## Appendix: Driving energy of an oblique grain boundary, inferred from its tractions

### Model and conventions

A tin film lies in the $xy$ plane with its free surface normal to $z$. Its stress is uniform and equibiaxial, $\sigma_{xx}=\sigma_{yy}=-\sigma$ with $\sigma>0$ in compression, and all other components vanish. A flat grain boundary beneath a surface grain makes the angle $\theta$ with the film plane, $0<\theta\le\pi/2$, so that $\theta=\pi/2$ is a vertical boundary. Since the stress is the same in every in-plane direction, the $x$ axis can be turned to give the boundary the unit normal

$$\mathbf n=(\sin\theta,\,0,\,\cos\theta).$$

The traction on the boundary is $\mathbf t=(-\sigma\sin\theta,\,0,\,0)$. Its normal part is a compression $p=-\mathbf n\cdot\mathbf t$, and its tangential part has the magnitude $\tau=\sqrt{|\mathbf t|^2-p^2}$:

$$p=\sigma\sin^2\theta,\qquad \tau=\sigma\sin\theta\cos\theta .$$

Inserting an atom of volume $\Omega$ into a boundary pushes the two grains apart along the normal and does the work $\Omega p$ against the compression. All other contributions to the free energy of the atom are taken to be equal at the boundaries compared. An atom that moves from a vertical boundary, where the compression is $\sigma$, to the oblique one then lowers the free energy by

$$\Delta\mu=\Omega\,(\sigma-\sigma\sin^2\theta)=\Omega\,\sigma\cos^2\theta .$$

The quantity $g=\sigma\cos^2\theta$ is this driving energy per unit volume of transferred material.

### Problem

A stress calculation for a model film of nearly columnar matte tin reports the tractions on one oblique boundary. The values below are made for this exercise and rounded to the nearest 0.01 MPa.

| Quantity | Value (MPa) |
|---|---|
| normal compression $p$ | 7.94 |
| shear traction $\tau$ | 0.69 |

Find the film stress $\sigma$, the inclination $\theta$ and the driving energy, together with the uncertainties that the rounding causes.

### Inversion

The ratio of the two tractions removes the stress:

$$c\equiv\frac{\tau}{p}=\cot\theta,\qquad \theta=\arctan\frac{p}{\tau}.$$

The square of the shear traction divided by the normal compression gives the driving energy density directly, and adding $p$ restores the stress:

$$g=\frac{\tau^2}{p}=\sigma\cos^2\theta,\qquad \sigma=p+\frac{\tau^2}{p}.$$

The data give $c=$ 0.0869, and hence

- $\theta=$ 85.03°,
- $\sigma=$ 8.000 MPa,
- $g=$ 0.0600 MPa.

With an assumed atomic volume of 0.027 nm³, the driving energy of the model is $\Delta\mu=$ 0.01010 meV per atom.

### How the errors carry through

Let the rounding errors of $p$ and $\tau$ be independent and uniformly distributed between $-b$ and $b$, where $b$ is half the rounding step. Each has the variance

$$u^2=\frac{1}{2b}\int_{-b}^{b}x^2\,dx=\frac{b^2}{3},$$

so $u=$ 0.0029 MPa. To first order, the inversion formulas give

$$d\theta=\frac{\tau\,dp-p\,d\tau}{p^2+\tau^2},\qquad d\sigma=(1-c^2)\,dp+2c\,d\tau,\qquad dg=2c\,d\tau-c^2\,dp .$$

Adding the independent contributions in quadrature, and using $p^2+\tau^2=\sigma^2\sin^2\theta$ and $(1-c^2)^2+4c^2=(1+c^2)^2$, yields

$$u_\theta=\frac{u}{\sigma\sin\theta},\qquad u_\sigma=\frac{u}{\sin^2\theta},\qquad u_g=u\,c\,\sqrt{4+c^2}.$$

The angle $u_\theta$ is in radians. The rounding also sets strict bounds. For $\tau<p$, $\sigma$ increases with both data; $\theta$ increases with $p$ and decreases with $\tau$; $g$ does the reverse. The extremes therefore lie at corners of the rounding square.

| Quantity | Estimate | Standard uncertainty | Bounds from rounding |
|---|---|---|---|
| $\theta$ (degrees) | 85.03 | 0.02 | 84.99 to 85.07 |
| $\sigma$ (MPa) | 8.000 | 0.003 | 7.994 to 8.006 |
| $g$ (MPa) | 0.0600 | 0.0005 | 0.0591 to 0.0609 |

The linear formula for $u_g$ can be tested by averaging the squared deviation of $\tau^2/p$ from its estimate over the rounding square without linearisation. The root mean square is 5.02 × 10⁻⁴ MPa, against 5.02 × 10⁻⁴ MPa from the formula.

At fixed $\Omega$, the standard uncertainty of $\Delta\mu$ is $\Omega u_g=$ 0.00008 meV. A relative error in $\Omega$ passes unchanged into $\Delta\mu$. A common scale error, which multiplies both tractions by $k$, leaves $\theta$ unchanged and multiplies $\sigma$, $g$ and $\Delta\mu$ by $k$.

### Check with a vertical boundary

A third value from the same made-up calculation, not used so far, is the normal compression on a vertical boundary, $p_v=$ 8.00 MPa. The model requires $p_v=\sigma$. The difference between $p_v$ and the inferred stress is smaller than its standard uncertainty $\sqrt{u^2+u_\sigma^2}=$ 0.004 MPa, so the third value is consistent with the first two.

It also offers a second route to the driving energy density, $g=p_v-p=$ 0.060 MPa. With independent rounding errors of equal variance, this difference has the standard uncertainty $\sqrt2\,u=$ 0.004 MPa, which is 8.1 times that of the shear route. The relative uncertainties show how the two routes depend on inclination:

$$\left.\frac{u_g}{g}\right|_{\text{shear}}=\frac{u\sqrt{4+c^2}}{\sigma\sin\theta\cos\theta},\qquad \left.\frac{u_g}{g}\right|_{\text{difference}}=\frac{\sqrt2\,u}{\sigma\cos^2\theta}.$$

As the boundary approaches the vertical, the first grows as $1/\cos\theta$ and the second as $1/\cos^2\theta$. The shear route has the smaller uncertainty when $c^2(4+c^2)<2$, that is, when

$$\cot^2\theta<\sqrt6-2,$$

or $\theta>$ 56.2°. The inferred boundary meets this condition.

Which route determines the driving energy more precisely at a given inclination? The plot shows the relative standard uncertainty of $g$ for both routes against $\theta$, with the film stress held at $\sigma=$ 8.000 MPa and the rounding uncertainty at $u=$ 0.0029 MPa. The difference route is better to the left of the crossing and the shear route to its right; at the inferred inclination the uncertainties are 6.8 % and 0.84 %, respectively.

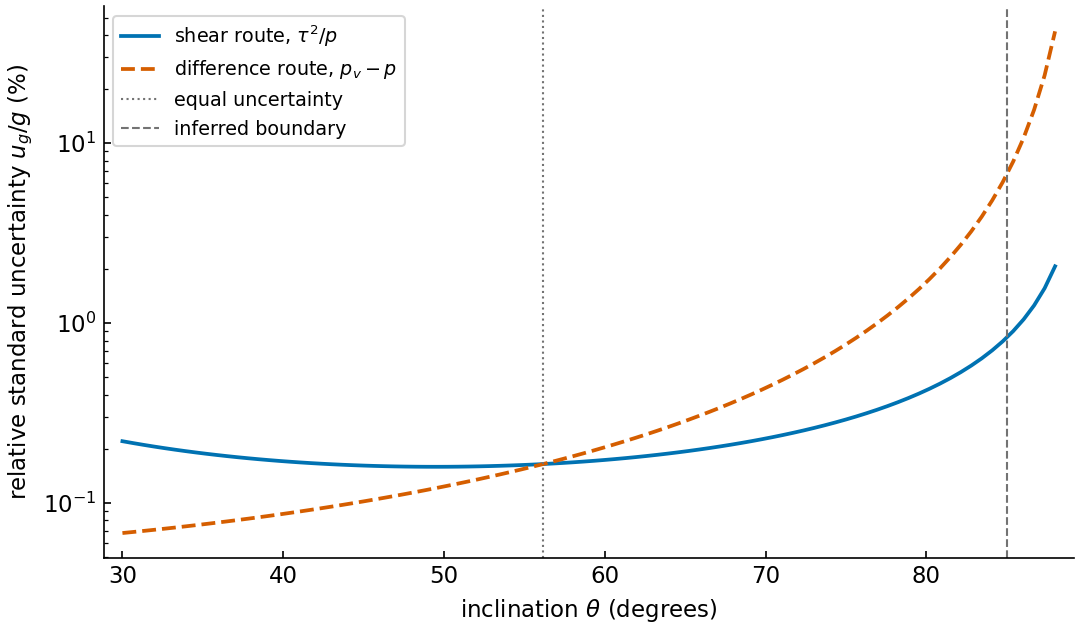

The three values were generated from the model with $\theta=$ 85° and $\sigma=$ 8 MPa. Both parameters lie within the bounds obtained from the rounded tractions.